# How strong a field does a Hall measurement of density need?

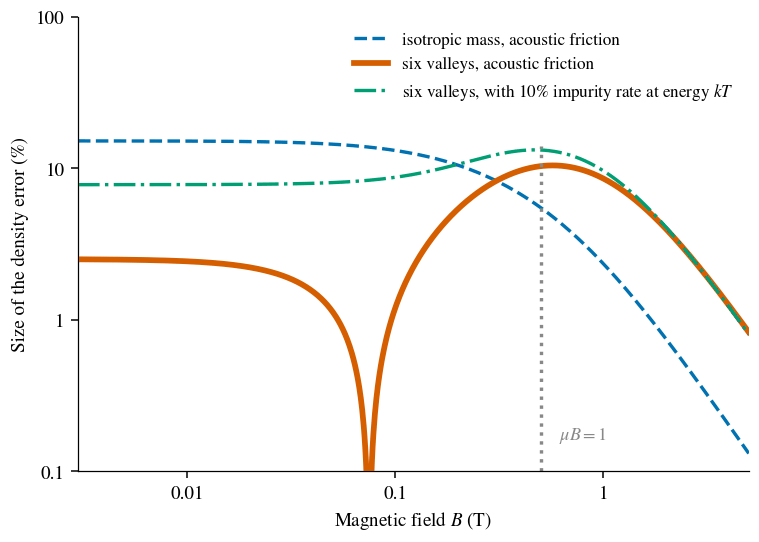

A Hall measurement gives the electron density through $n_H = B/(e\rho_{xy})$, where $\rho_{xy}$ is the Hall resistivity and $e$ the elementary charge. The formula is exact if every electron drifts at the same velocity. Collisions and unequal masses spoil this. The figure shows by how much $n_H$ then misses the true density, in a classical transport model of lightly doped n-type silicon at 77 K, with the mobility $\mu$ held at $2\ \mathrm{m^2/(V\,s)}$.

**Weak field: the details matter.** Begin at the left edge with the dashed blue curve. Here all electrons have one isotropic mass and are scattered only by acoustic phonons, which stop fast electrons sooner than slow ones. In weak field the current depends on the average collision time $\tau$, but the Hall signal depends on the average of $\tau^2$. Since $\langle\tau^2\rangle$ exceeds $\langle\tau\rangle^2$, the Hall signal is too large and the density comes out too low, by about 15%.

Silicon's electrons in fact occupy six valleys, each with a heavy direction and two light ones. This reduces the weak-field Hall signal by 13%, and most of the first error is cancelled. What remains is the low plateau of the solid orange curve: a small difference between two large effects.

Such a balance is easily upset. The dash-dotted teal curve adds scattering by charged impurities, at a tenth of the phonon rate for electrons of energy $kT$. To see how far this moves the result, you need the signs, which a plot of sizes leaves out. The orange curve plunges near 0.07 T because its error passes through zero there: the density is too low to the left of the plunge and too high to the right. The teal curve has no plunge, so its error keeps one sign, and that sign is "too high" throughout. At the left edge the two errors therefore lie on opposite sides of zero, and their sizes must be added:

$$2.5\% + 8\% \approx 10\%.$$

A modest dose of impurities shifts the inferred density by a tenth. Some dose is always present, because the donors that supply the electrons are themselves charged impurities. The deep minimum in the orange curve is thus a property of pure phonon scattering, and no guide to a good working field.

**Strong field: the details fade.** The product $\mu B$ measures roughly how far an electron turns, in radians, between collisions. At the dotted line it equals one, and both six-valley curves are close to their maximum. Reaching $\mu B = 1$ is therefore not enough. Only when electrons complete whole turns between collisions do they all approach the common drift velocity $E/B$, which contains neither mass nor collision time.

The two influences do not fade equally fast. Above about 2 T the orange and teal curves can hardly be told apart, so this amount of impurity scattering has become negligible. The blue curve still runs well below them: the valley masses continue to matter, although at the right edge every error is below 1%.

How strong must the field be for 1% accuracy? Find where the orange curve falls to 1% and multiply that field by $\mu$. The product is about 9, or roughly one and a half turns between collisions.

There is also a ceiling. The calculation treats the orbits classically, which requires the spacing of the quantised orbital energies, $\hbar eB/m$, to stay well below $kT$. For silicon's light mass the ratio is 0.09 at 1 T and grows in proportion to $B$, so at the field you have just found it is already about 0.4. At 77 K the window for an accurate classical measurement is narrow.

| Range | Impurity scattering | Valley masses |
|---|---|---|
| $\mu B \ll 1$ | shifts density by about 10% | shift density by more than 10% |
| $\mu B \approx 4$ and above, as drawn | negligible | a few per cent, falling below 1% |